\section*{Inferring diffusion and edge length from second-layer nucleation}

\paragraph{Model.} A circular island of fixed radius $R$ lies on a hexagonal metal surface with assumed atomic spacing $a=$ 0.3 nm. Atoms land at rate $F$ per area and diffuse with $\langle r^2\rangle=4Dt$. Dimers are stable. The edge length $l$ is defined by $-n'(R)=n(R)/l$, with $n$ the adatom density. Premises: $l\gg R$; two adatoms present together meet before either escapes, in a time taken as zero; the island is then cleared.

\paragraph{Data (made for the exercise, rounded).}
\begin{itemize}
\item Settings: $R=$ 6 nm; deposition 0.002 monolayers/s.
\item Run A, edge barrier on: $M=$ 612 nucleations in $t=$ 100000 s.
\item Run B, single atoms landing uniformly, removed on reaching the edge: mean residence time $\tau_0=$ 360 ns, standard error $\sigma_0=$ 10 ns.
\end{itemize}
Find $D$, $l$ and their standard errors.

\paragraph{Residence time.} Without nucleation, $D\nabla^2n+F=0$ gives
\begin{equation}
n(r)=\frac{F}{4D}\left(R^2-r^2+2Rl\right).
\end{equation}
Dividing the mean adatom number by the arrival rate $\lambda=\pi R^2F$ gives
\begin{equation}
\tau=\frac{R^2}{8D}+\frac{Rl}{2D}.
\end{equation}
Run B has $l=0$, so $\tau_0=R^2/(8D)$. In run A, $\tau\to Rl/(2D)$.

\paragraph{Nucleation rate.} For $l\gg R$ escape is slow compared with diffusion across the island, so residence times are exponentially distributed. A second atom arrives before the first escapes with probability $p=\lambda\tau/(1+\lambda\tau)$. One cycle, from empty island to empty island, lasts $1/\lambda+\tau/(1+\lambda\tau)$ on average. Hence
\begin{equation}
\Omega=\frac{\lambda^2\tau}{1+2\lambda\tau}
\;\longrightarrow\;
\frac{\pi^2F^2R^5l}{2D}\qquad(\lambda\tau\ll1).
\end{equation}

\paragraph{Inversion.} With $\Omega=M/t$,
\begin{equation}
D=\frac{R^2}{8\tau_0},\qquad
l=\frac{M}{4\pi^2F^2R^3\tau_0t}.
\end{equation}
A hexagonal site has area $\sqrt3a^2/2$, so $F=$ 0.0257 nm$^{-2}$s$^{-1}$.

\paragraph{Errors.} For $\lambda\tau\ll1$ a nucleation ends a long series of independent cycles, each with small success probability. Counts are therefore Poissonian, with variance estimated by $M$. The runs are independent, so to first order
\begin{equation}
\frac{\sigma_D}{D}=\frac{\sigma_0}{\tau_0},\qquad
\left(\frac{\sigma_l}{l}\right)^2=\frac1M+\left(\frac{\sigma_0}{\tau_0}\right)^2.
\end{equation}
Both results contain $1/\tau_0$; their correlation coefficient is $(\sigma_0/\tau_0)/(\sigma_l/l)=$ 0.57. The ratio $l/D$ is free of $\tau_0$ and has relative error $1/\sqrt M$.

\paragraph{Result.}
\begin{itemize}
\item $D=$ 1.25 × 10⁷ nm$^2$/s, standard error 3.5 × 10⁵ nm$^2$/s (2.8\%).
\item $l=$ 3030 nm, standard error 150 nm (4.9\%).
\end{itemize}
Check of the limits: $R/l=$ 0.0020 and $\lambda\tau=$ 0.0021. Keeping the full $\tau$ and the denominator $1+2\lambda\tau$ gives $l=$ 3040 nm, a shift smaller than the standard error.

\paragraph{Mean-field inversion.} Integrating the rate density $Dn^2$ (capture number one) over the island for $l\gg R$ gives
\begin{equation}
\Omega_{\mathrm{mf}}=\frac{\pi F^2R^4l^2}{4D},\qquad
\frac{\Omega_{\mathrm{mf}}}{\Omega}=\frac{l}{2\pi R}.
\end{equation}
At the inferred $l$ this ratio is 80.3. Equating $\Omega_{\mathrm{mf}}$ to the measured rate would return $\sqrt{2\pi Rl}=$ 338 nm instead of $l$.

The edge length $l$ is varied in the plot of $\Omega$ (in the limit $l\gg R$, $\lambda\tau\ll1$) and $\Omega_{\mathrm{mf}}$, with $R=$ 6 nm, $F=$ 0.0257 nm$^{-2}$s$^{-1}$ and $D=$ 1.25 × 10⁷ nm$^2$/s held fixed. The mean-field rate lies above $\Omega$ throughout the range shown and rises more steeply, as $l^2$ instead of $l$. It therefore reaches the measured rate already at 338 nm, whereas $\Omega$ reaches it at 3030 nm.

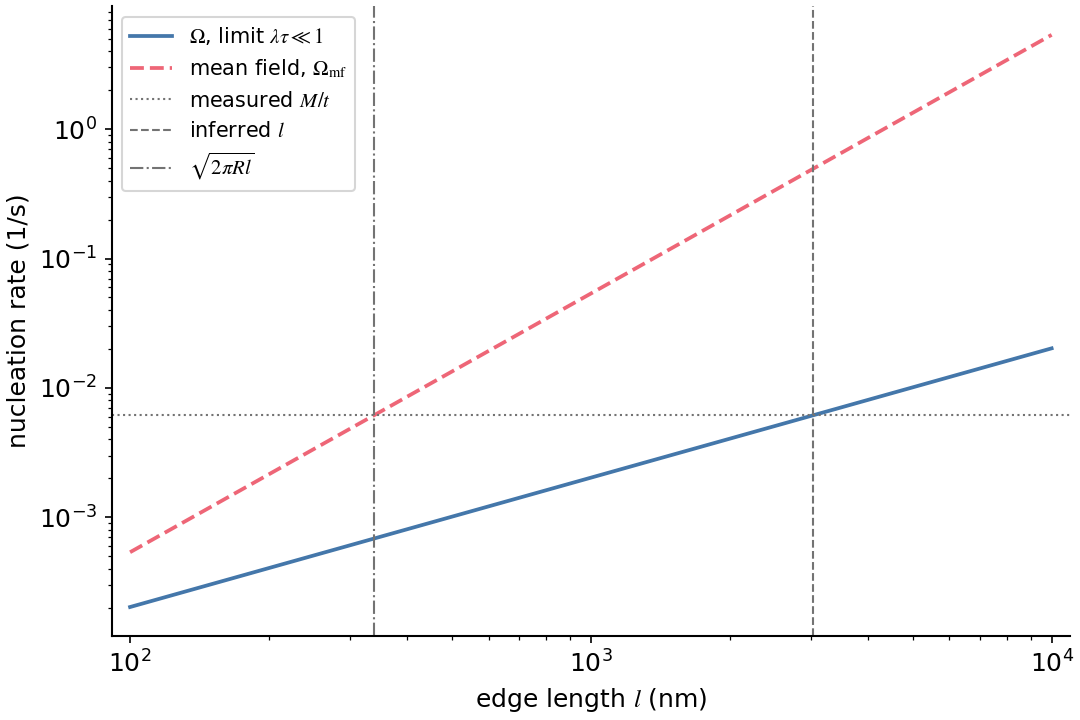

